Static screening in doped graphene depends on how many copies of the Dirac cone the carriers share. That number, the degeneracy $g$, appears on neither axis of the map below, yet it can be recovered from the shape of a single line. The map shows the static polarizability $\Pi$, the density response per unit of potential energy, for non-interacting electrons on an ideal, gapless cone at zero temperature.

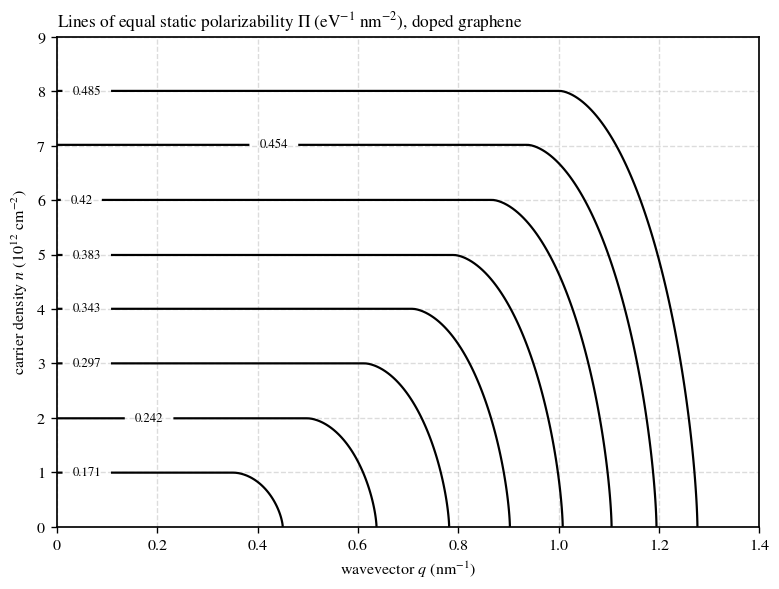

**What is drawn**

The horizontal axis is the wavevector $q$, from 0 to 1.4 nm⁻¹. The vertical axis is the carrier density $n$, from 0 to 9 in units of $10^{12}$ cm⁻². Eight black contours, each joining points of equal $\Pi$, are nested without crossing. Their labels, in eV⁻¹ nm⁻², sit in gaps in the lines and increase upwards from 0.171 to 0.485.

Every contour has the same form. It starts at the left edge and runs exactly horizontally, then bends smoothly downwards, steepens, and meets the bottom axis almost vertically. The flat parts lie at the whole-number densities 1 to 8, so they are evenly spaced, though their labels are not: from $n=1$ to $n=4$ the label only doubles.

The flat parts lengthen with density. The lowest ends near $q=0.35$ nm⁻¹, the one at $n=2$ near 0.5, and the top one near 1.0. Four times the density thus gives twice the length. Beyond its bend, the top contour comes down to the axis at about 1.28 nm⁻¹.

**What the bend reveals**

Along a flat part, $\Pi$ does not depend on $q$. This holds up to $q=2k_F$, the diameter of the Fermi circle, so the bend measures $k_F$. Counting the filled states gives $k_F=\sqrt{4\pi n/g}$, and therefore

$$g=\frac{16\pi n}{(2k_F)^2}.$$

For the top contour, $n=0.08$ nm⁻² and $2k_F\approx1.0$ nm⁻¹, which gives $g\approx4.0$. The velocity of the electrons is not needed. With $g=2$ the same flat part would reach 1.42 nm⁻¹, and the line would leave the frame before bending.

The bend is gentle, so its position is uncertain by perhaps 0.03 nm⁻¹. That allows $g$ between about 3.8 and 4.3, enough to single out the integer.

**A sharper reading at the foot**

The lower end of the contour is easier to locate, because the line arrives there so steeply. At zero density only transitions from the valence to the conduction band remain, and they give $\Pi=gq/(16\hbar v)$, where $v$ is the cone velocity. On the flat part, $\Pi$ equals the density of states at the Fermi level, $gk_F/(2\pi\hbar v)$. The two ends of a contour share one value of $\Pi$, so the foot must lie at

$$q_0=\frac{8k_F}{\pi}=\frac4\pi\,(2k_F).$$

Both $g$ and $v$ have cancelled: on an ideal cone, every foot lies 27% farther out than its bend. Eliminating $k_F$ gives

$$g=\frac{256\,n}{\pi q_0^2},$$

with $n$ now the density of the flat part. The top contour yields 3.98. The contour labelled 0.343 provides a separate test: take $n=0.04$ nm⁻² and read its foot on the bottom axis.

The two readings rest on different physics. The bend uses only the size of the Fermi circle, whereas the foot also uses the interband response of the cone. Their agreement therefore checks the cone as well as the count.

**What the label adds**

With $g$ known, the contour's label fixes the velocity. At the top foot,

$$\hbar v=\frac{gq_0}{16\,\Pi}=\frac{4\times1.28}{16\times0.485}\approx0.66\ \text{eV nm},$$

or $v\approx1.0\times10^6$ m/s. The geometry of the contour supplies the degeneracy, and its numerical value supplies the speed. The factor of four is the product of two spins and two valleys; the map determines the product, while the assignment comes from graphene's band structure.